\section*{What is to be found}

Two flat walls face each other across a gap of height $h$. One edge of the gap touches a reservoir of molten glass frit, and the melt wets both walls and is drawn inward. The task is to find how far the melt has advanced after a time $t$. The derivation needs three ingredients: the pressure difference that pulls the melt, the viscous flow that this difference sustains, and the volume balance that turns flow into front motion. At each stop marked \textbf{Predict}, write down an answer before reading on.

\section*{Premises and conventions}

The coordinate $s$ runs along the gap from the inlet at $s=0$, and $z$ runs across it from the lower wall at $z=0$ to the upper wall at $z=h$. Nothing depends on the third direction, so volumes, forces and energies are stated per unit width in that direction. The front position is $x(t)$, defined as the melt volume in the gap per unit width, divided by $h$. It is therefore the position of the meniscus averaged over the gap height.

\begin{enumerate}
\item The walls are rigid and parallel, so $h$ is constant.
\item The melt is an incompressible Newtonian liquid of uniform viscosity $\eta$, and it does not slip on the walls.
\item Inertia and gravity are left out of the force balance.
\item Between the inlet and the front the flow is directed along $s$. The entry region and the meniscus region add no pressure drop of their own.
\item The melt enters at the pressure $p_0$. The gas ahead of the front is also at $p_0$, which is the condition of no gas back-pressure.
\item The melt surface has a uniform tension $\gamma$ and meets both walls at the same constant contact angle $\theta$, measured through the melt, with $0<\theta<90^\circ$. The meniscus has the shape of a static interface.
\item The gap is empty at the start: $x(0)=0$.
\end{enumerate}

\section*{Step 1: the pressure behind the meniscus}

\textbf{Predict.} The inlet and the gas are at the same pressure $p_0$. Is the pressure in the melt just behind the meniscus above $p_0$, equal to it, or below it?

Describe the meniscus by $s=x+\zeta(z)$. Because the melt wets the walls, the interface reaches farther forward at the walls than at mid-gap. It is curved towards the gas, and the pressure is higher on the side towards which an interface curves. The melt pressure is therefore below $p_0$. Call the deficit $\Delta p$, so that the melt behind the meniscus is at $p_0-\Delta p$.

The Young--Laplace law for a static interface of uniform tension sets the pressure difference equal to $\gamma$ times the sum of the two principal curvatures. Here one curvature is zero, since nothing varies in the third direction. The other is the curvature of the profile $\zeta(z)$, so
\begin{equation}
\Delta p=\gamma\,\frac{d}{dz}\left[\frac{\zeta'}{\sqrt{1+\zeta'^2}}\right],
\label{eq:laplace}
\end{equation}
where the prime denotes a derivative with respect to $z$.

The contact angle supplies the values of the bracket at the walls. At the upper wall, the interface direction pointing into the gap has components proportional to $(-\zeta',-1)$ along $(s,z)$. The wall direction on the melt side is $(-1,0)$. The cosine of the angle between these two directions is $\cos\theta$, which gives
\begin{equation}
\left.\frac{\zeta'}{\sqrt{1+\zeta'^2}}\right|_{z=h}=\cos\theta .
\label{eq:upper}
\end{equation}

\textbf{Predict.} What is the same bracket at the lower wall?

At the lower wall the interface moves back towards the reservoir as $z$ increases, so $\zeta'$ is negative there. The angle is the same, and the bracket equals $-\cos\theta$.

The melt pressure is uniform along the static interface, so $\Delta p$ does not depend on $z$. Integrating equation (\ref{eq:laplace}) from $0$ to $h$ then gives
\begin{equation}
h\,\Delta p=\gamma\left[\cos\theta-(-\cos\theta)\right]=2\gamma\cos\theta ,
\end{equation}
and hence
\begin{equation}
\Delta p=\frac{2\gamma\cos\theta}{h}.
\label{eq:dp}
\end{equation}
The factor 2 counts the two wetted walls.

The profile itself follows from the same integration, carried from the lower wall to a general height $z$. The bracket is then a linear function of $z$ that vanishes at mid-gap, and this is the property of a circular arc:
\begin{equation}
\zeta(z)=\mathrm{const}-\sqrt{R^2-\left(z-\frac{h}{2}\right)^2},
\qquad R=\frac{h}{2\cos\theta}.
\label{eq:arc}
\end{equation}
Equation (\ref{eq:dp}) can thus also be read as $\Delta p=\gamma/R$.

\section*{Step 2: the velocity profile}

\textbf{Predict.} The melt moves along $s$ and is incompressible. Can its velocity $u$ vary along $s$?

It cannot. With no velocity component across the gap, conservation of volume reads $\partial u/\partial s=0$. At any instant $u$ therefore depends on $z$ alone.

With inertia and gravity left out, the force balance across the gap gives $\partial p/\partial z=0$. The force balance along the gap is
\begin{equation}
\eta\,\frac{d^2u}{dz^2}=\frac{dp}{ds}.
\label{eq:stokes}
\end{equation}
The left side depends on $z$ and the right side on $s$. Two such functions can be equal for all $z$ and $s$ if both are one constant, which is written as $-G$. A positive $G$ means that the pressure falls from the inlet towards the front.

Integrating equation (\ref{eq:stokes}) twice gives
\begin{equation}
u(z)=-\frac{G}{2\eta}z^2+Az+B .
\end{equation}
No slip at $z=0$ requires $B=0$. No slip at $z=h$ requires $A=Gh/(2\eta)$. The profile is the parabola
\begin{equation}
u(z)=\frac{G}{2\eta}\,z(h-z).
\label{eq:profile}
\end{equation}

\textbf{Predict.} By what power of $h$ does the mean velocity grow when $G$ and $\eta$ are held fixed?

The mean velocity $v$ is the integral of the profile divided by $h$:
\begin{equation}
v=\frac{1}{h}\int_0^h\frac{G}{2\eta}\,z(h-z)\,dz
=\frac{G}{2\eta h}\left(\frac{h^3}{2}-\frac{h^3}{3}\right)
=\frac{Gh^2}{12\eta}.
\label{eq:mean}
\end{equation}
The power is two.

\section*{Step 3: the pressure gradient}

The gradient is constant along the melt, so the pressure falls linearly from $p_0$ at the inlet to $p_0-\Delta p$ at the front. The melt column has length $x$.

\textbf{Predict.} What happens to $G$ as the column grows?

The total drop $\Delta p$ stays the same, because equation (\ref{eq:dp}) does not contain $x$. It is spread over a growing length:
\begin{equation}
G=\frac{p_0-(p_0-\Delta p)}{x}=\frac{\Delta p}{x}=\frac{2\gamma\cos\theta}{hx}.
\label{eq:gradient}
\end{equation}
The absolute pressure $p_0$ has cancelled. The gradient falls as $1/x$, and by equation (\ref{eq:mean}) the mean velocity falls in the same way.

\section*{Step 4: from flow to front motion}

\textbf{Predict.} The melt at mid-gap moves faster than the mean, at $u(h/2)=3v/2$. Does the front advance at this higher speed or at the mean speed?

Volume conservation decides. The melt volume in the gap per unit width is $hx$ by the definition of $x$. The inflow per unit width is $hv$. Since $h$ is constant,
\begin{equation}
\frac{d}{dt}(hx)=hv
\qquad\mbox{and therefore}\qquad
\frac{dx}{dt}=v .
\label{eq:front}
\end{equation}
The front advances at the mean speed.

Substituting equations (\ref{eq:mean}) and (\ref{eq:gradient}) gives
\begin{equation}
\frac{dx}{dt}=\frac{h^2}{12\eta}\,\frac{2\gamma\cos\theta}{hx}
=\frac{\gamma h\cos\theta}{6\eta x}.
\label{eq:ode}
\end{equation}
The conductance of the gap contributed $h^2$ and the capillary pressure contributed $1/h$. One power of $h$ remains, so at a given $x$ the wider gap fills faster even though its capillary pressure is lower.

\section*{Step 5: integration in time}

\textbf{Predict.} The speed is inversely proportional to the distance already covered. Which power of $t$ will $x$ follow?

Multiply equation (\ref{eq:ode}) by $x$. The left side becomes the time derivative of $x^2/2$:
\begin{equation}
\frac{d}{dt}\left(\frac{x^2}{2}\right)=\frac{\gamma h\cos\theta}{6\eta}.
\label{eq:square}
\end{equation}
The right side is constant. Integrating from $x(0)=0$ and multiplying by 2 gives the result:
\begin{equation}
x^2=\frac{\gamma h\cos\theta}{3\eta}\,t .
\label{eq:result}
\end{equation}
The advance follows the square root of time. Its dimensions agree: $\gamma/\eta$ is a velocity, a velocity times $h$ is an area per time, and multiplication by $t$ leaves an area.

Three consequences follow. The time needed to fill a length $L$ is
\begin{equation}
t_L=\frac{3\eta L^2}{\gamma h\cos\theta},
\label{eq:filltime}
\end{equation}
so twice the length takes four times as long. Differentiating equation (\ref{eq:result}) gives the front speed as
\begin{equation}
\frac{dx}{dt}=\frac{x}{2t},
\label{eq:speed}
\end{equation}
which is half the average speed $x/t$ since the start. Finally, the right side of equation (\ref{eq:result}) tends to zero as $\theta$ approaches $90^\circ$, because the meniscus then becomes flat and the pressure deficit vanishes.

\section*{Step 6: a second route through energy}

The coefficient can be checked by an energy balance that does not use the pressure gradient. For this route, take $\theta$ to be the equilibrium angle. Let $\gamma_{\mathrm{wg}}$ and $\gamma_{\mathrm{wm}}$ be the energies per area of the wall--gas and wall--melt interfaces. Young's equation reads
\begin{equation}
\gamma_{\mathrm{wg}}-\gamma_{\mathrm{wm}}=\gamma\cos\theta .
\end{equation}

\textbf{Predict.} How much interfacial energy is released per unit width when the front advances by $dx$?

On each of the two walls, an area $dx$ per unit width changes from wall--gas to wall--melt. The meniscus keeps its shape and hence its area. Let the reservoir be so wide that its free surface stays flat and keeps its area as well. The released energy is $2\gamma\cos\theta\,dx$, and the power released is $2\gamma v\cos\theta$. The pressure $p_0$ does work $p_0h\,dx$ on the melt at the inlet, and the melt does the same work on the gas at the front, so these two contributions cancel.

With inertia left out, the released power is dissipated by viscosity. Eliminating $G$ from equation (\ref{eq:profile}) by means of equation (\ref{eq:mean}) gives $u=6vz(h-z)/h^2$. The dissipation in a column of length $x$ is
\begin{equation}
x\int_0^h\eta\left(\frac{du}{dz}\right)^2dz
=\frac{36\eta v^2x}{h^4}\int_0^h(h-2z)^2\,dz
=\frac{12\eta v^2x}{h},
\label{eq:dissipation}
\end{equation}
because the last integral equals $h^3/3$. Equating the two powers,
\begin{equation}
2\gamma v\cos\theta=\frac{12\eta v^2x}{h}
\qquad\mbox{gives}\qquad
v=\frac{\gamma h\cos\theta}{6\eta x},
\end{equation}
in agreement with equation (\ref{eq:ode}).

\section*{Step 7: relaxing two premises}

\textbf{Predict.} Suppose that the gas ahead of the front is held at $p_0+\delta$, with a constant excess $\delta$ smaller than $\Delta p$. Which quantity in the derivation changes?

The melt behind the meniscus is now at $p_0+\delta-\Delta p$, so the drop along the column is $\Delta p-\delta$. Steps 2 to 5 go through with this drop and give
\begin{equation}
x^2=\frac{h^2(\Delta p-\delta)}{6\eta}\,t
=\frac{\gamma h\cos\theta}{3\eta}\left(1-\frac{\delta}{\Delta p}\right)t .
\label{eq:back}
\end{equation}
The back-pressure lowers $x^2$ by the fraction $\delta/\Delta p$. The condition of no back-pressure can therefore be relaxed to the requirement that $\delta$ be small compared with $\Delta p$.

\textbf{Predict.} Suppose instead that the viscosity is uniform in space but changes with time, as it does when the temperature of the whole stack is ramped. Keep $\gamma$ and $\theta$ constant. At which line must the derivation be altered?

Equation (\ref{eq:square}) still holds at each instant, with $\eta(t)$ on its right side. The change enters at the integration:
\begin{equation}
x^2=\frac{\gamma h\cos\theta}{3}\int_0^t\frac{dt'}{\eta(t')} .
\label{eq:ramp}
\end{equation}
For constant $\eta$ the integral is $t/\eta$, and equation (\ref{eq:result}) returns.

\section*{Step 8: a test for the omitted inertia}

The result can be used to compare the omitted inertial term with the pressure gradient that was kept. Let $\rho$ be the density of the melt. Since $u$ does not vary along $s$ and there is no flow across the gap, the convective part of the acceleration vanishes. The part that remains, averaged over the gap, is $dv/dt$. From $x\propto t^{1/2}$,
\begin{equation}
\frac{dv}{dt}=\frac{d^2x}{dt^2}=-\frac{x}{4t^2}.
\end{equation}
Equations (\ref{eq:mean}) and (\ref{eq:speed}) give $G=12\eta v/h^2=6\eta x/(h^2t)$. The ratio of the two terms is
\begin{equation}
\epsilon=\frac{\rho\,|dv/dt|}{G}=\frac{\rho h^2}{24\eta t}.
\label{eq:inertia}
\end{equation}
It falls as $1/t$, and neglecting inertia is consistent at times for which $\epsilon$ is much smaller than one.

\section*{Numerical illustration: a model zinc borate frit}

Consider a model melt standing for a zinc borate frit, with a viscosity of 10⁵~Pa\,s, in a gap of 20~$\mu$m. The surface tension is assumed to be 0.3~N/m, the contact angle on both walls is assumed to be 40$^\circ$, and the density is assumed to be 3000~kg/m$^3$. The melt is held in contact with the gap for 3600~s. The results below belong to this model.

\textbf{Predict.} Will the front have moved by more or by less than one millimetre?

The cosine of the contact angle is 0.766. Equation (\ref{eq:dp}) gives a capillary pressure of 23.0~kPa. The coefficient of $t$ in equation (\ref{eq:result}) is
\begin{equation}
\frac{\gamma h\cos\theta}{3\eta}=\mbox{15.3}~\mu\mathrm{m}^2/\mathrm{s}.
\end{equation}
Multiplying by the hold time and taking the square root gives
\begin{equation}
x=\mbox{235}~\mu\mathrm{m}.
\end{equation}
The front has moved by less than one millimetre. The melt column is 11.7 gap heights long, and by equation (\ref{eq:speed}) the front is then moving at 32.6~nm/s.

The inertial ratio of equation (\ref{eq:inertia}) at the end of the hold is 1.4 × 10⁻¹⁶, which is far below one, so the neglect of inertia is consistent for this model. By equation (\ref{eq:filltime}), filling a length of 300~$\mu$m would take 5870~s at the same viscosity.

Compared with the gap of 20~$\mu$m, one of 80~$\mu$m lets the front advance twice as far in the same time, and one of 5~$\mu$m half as far. The plot shows the front position against time for these three gap heights, with the viscosity held at 10⁵~Pa\,s, the surface tension at 0.3~N/m and the contact angle at 40$^\circ$. All three curves rise steeply at first and then flatten, and within the time shown the narrowest gap does not reach the marked length of 300~$\mu$m.

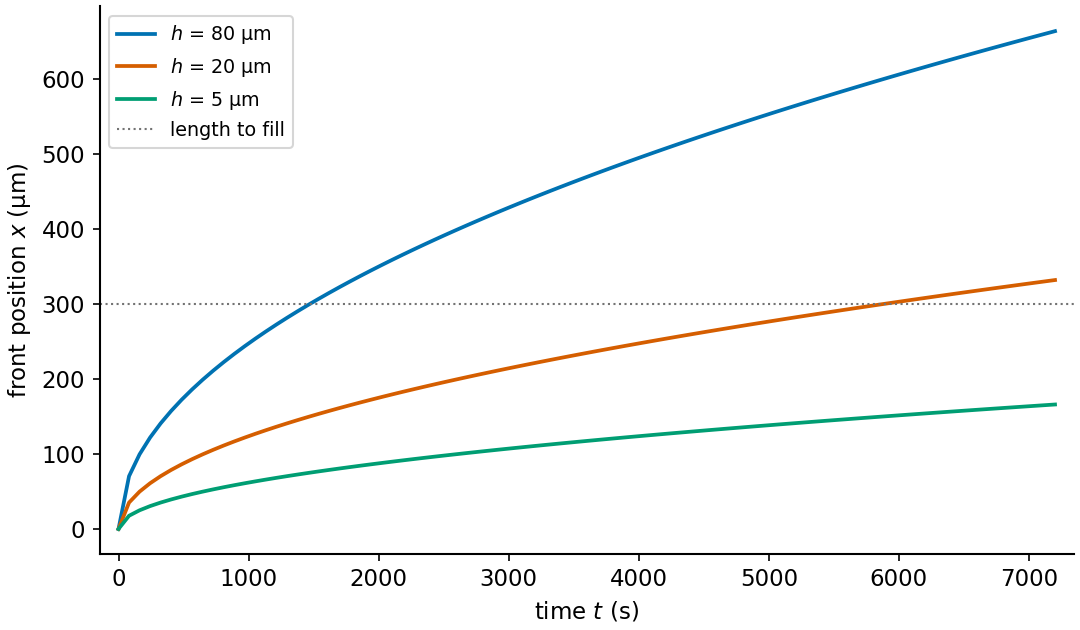

